Nuclear spin in the Percival–Seaton polarisation of Lyman α

Premises

• Unpolarised electrons moving along z excite unpolarised H(1s) to 2p. The scattered electron is not detected. No cascades, external fields or reabsorption.
• The collision is sudden and its forces are spin independent. The cross sections are Q₀ for m_L = 0 and Q₁ for each of m_L = ±1. Electron spin S and nuclear spin I are left unpolarised and uncorrelated with the orbit.
• All 2p states decay by electric dipole emission at one rate Γ. The detector sums over time and over all line components.
• At 90° to the beam, P = (W∥ − W⊥)/(W∥ + W⊥), with W the intensities polarised parallel and perpendicular to z. Angular momenta are in units of ħ.

Assumption examined: the nuclear spin stays uncoupled until the photon is emitted.

From alignment to polarisation

Put Q = Q₀ + 2Q₁ and D = Q₀ − Q₁. The initial orbital density matrix, normalised to Q, is (Q + DT)/3, where T = 2 − 3L_z² is a rank-2 tensor.

The atomic Hamiltonian is a scalar. With the spins traced out, it leaves Q unchanged and multiplies D by

f(t) = Σ w_ab cos(ω_ab t),  w_ab = Tr(Π_a T Π_b T)/Tr T².

The sum runs over ordered pairs of levels, with projectors Π_a and Bohr frequencies ω_ab. Averaging with the weight Γ exp(−Γt) gives the depolarisation factor

G₂ = Σ w_ab/(1 + ω_ab²/Γ²).  (1)

W∥ and W⊥ are proportional to the averaged populations of m_L = 0 and m_L = 1, namely (Q + 2G₂D)/3 and (Q − G₂D)/3. Hence

P = 3G₂D/(2Q + G₂D).  (2)

With no spin coupling, G₂ = 1 and P = (Q₀ − Q₁)/(Q₀ + Q₁).

Where the assumption enters

It fixes the list of levels in (1). Let an angular momentum K carry the tensor and couple with an unpolarised spin 1/2 to totals a, b. The Wigner–Eckart theorem and recoupling give the weights as squared 6j symbols:

w_ab = ½(2a + 1)(2b + 1) {a b 2; K K 1/2}².  (3)

Without nuclear coupling, K = L = 1 and the levels are j = 1/2 and 3/2, split by ħω_fs. The weight is 1/3 for (3/2, 3/2), 1/3 for each cross term, and 0 for (1/2, 1/2). So

G₂ = 1/3 + (2/3)/(1 + ω_fs²/Γ²).  (4)

For ω_fs ≫ Γ, G₂ = 1/3 and (2) becomes

P₀ = 3(Q₀ − Q₁)/(7Q₀ + 11Q₁).  (5)

Threshold premise: the electron leaves in an s wave. Conservation of the orbital angular momentum along z then gives Q₁ = 0, so P = 1 without spin coupling and P₀ = 3/7 with fine structure.

Dropping the assumption

Take I = 1/2. Keep ω_fs large compared with Γ and with the hyperfine frequencies, and treat the hyperfine coupling to first order within each j.

The level j = 1/2 carries no alignment, so its splitting drops out. The level j = 3/2 splits into F = 1 and 2, separated by ħω. Within it T acts as a rank-2 tensor in J = L + S, so (3) applies again with K = 3/2. The weight 1/3 is shared in the fractions

(1, 1): 3/16;  (2, 2): 7/16;  (1, 2) and (2, 1): 3/16 each.

With x = ω/Γ, (1) gives

G₂ = (1/3)[5/8 + (3/8)/(1 + x²)] = (1 − η)/3,
η = (3/8)x²/(1 + x²).  (6)

Insert this in (2):

P = 3(1 − η)(Q₀ − Q₁)/[(7 − η)Q₀ + (11 + η)Q₁] = P₀(1 − η)/(1 − ηP₀/3).  (7)

Expanding in x gives the first correction:

P ≈ P₀[1 − (3/8)x²(1 − P₀/3)].  (8)

It is quadratic in x and lowers |P|. The zero at Q₀ = Q₁ does not move. The assumption thus amounts to x² ≪ 1. In the opposite limit, x → ∞, G₂ = 5/24 and the threshold value is 15/53.

Size for Lyman α

Model atom: Coulomb orbitals about a fixed nucleus, electron g-factor 2, and a nuclear moment g_I μ_N I with an assumed g_I = 5.6. Below, a₀ is the Bohr radius, E_h the hartree, α the fine-structure constant and m_e/m_p the electron-to-proton mass ratio.

Width. The photon energy is 3E_h/8 and the squared 1s–2p radial dipole integral is (2¹⁵/3⁹)a₀². The dipole rate formula gives

Γ = (4/9)(3/8)³(2¹⁵/3⁹)α³E_h/ħ = (2/3)⁸α³E_h/ħ = 6.27 × 10⁸ s⁻¹.

Splitting. With n the radial unit vector, the magnetic dipole coupling for a p electron is

H_hf = (μ₀/4π) 2g_I μ_B μ_N r⁻³ N·I,  N = L − S + 3n(n·S).

Since n·L = 0 and 3(n·S)² = S², N·J = L² = 2. The projection theorem then replaces N by (8/15)J in j = 3/2. The values of J·I for F = 2 and F = 1 differ by 2, and ⟨r⁻³⟩ = 1/(24a₀³). Therefore

ω = g_I(m_e/m_p)α²E_h/(45ħ) = 1.49 × 10⁸ s⁻¹.

Results for the model:

• x = 0.238, η = 0.0201 and G₂ = 0.3266.
• At Q₁ = 0, P falls from 3/7 = 0.4286 to 0.4212 by (7). The first correction (8) gives 0.4208.
• The fractional loss of |P| runs from 6η/(7 − η) = 1.73% at Q₁ = 0 to 12η/(11 + η) = 2.19% at Q₀ = 0.

The polarisation stays near 3/7 while x² ≪ 1, drops around x = 1 and levels off at 15/53; the model atom, at x = 0.238, lies at the start of the drop. The curve is (7) at threshold, Q₁ = 0, plotted against x = ω/Γ with ω_fs kept large compared with both Γ and ω.

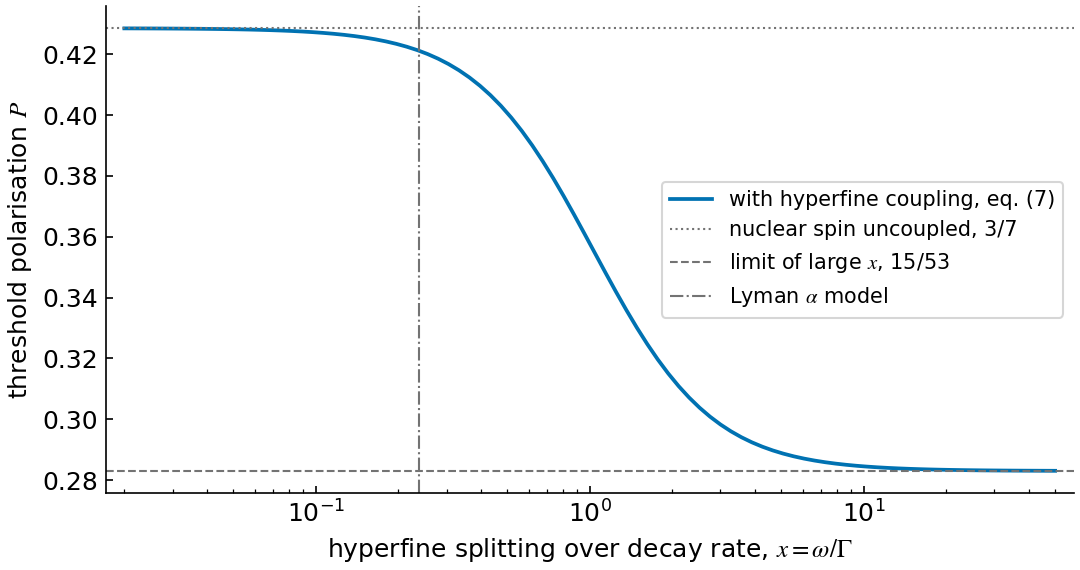

For comparison, the spin–orbit splitting is ħω_fs = α²E_h/32, so ω_fs/Γ = 110. The term of (4) omitted in (5) then raises G₂ by 5.5 × 10⁻⁵. Nuclear spin lowers G₂ by η/3 = 0.0067, a shift 120 times as large.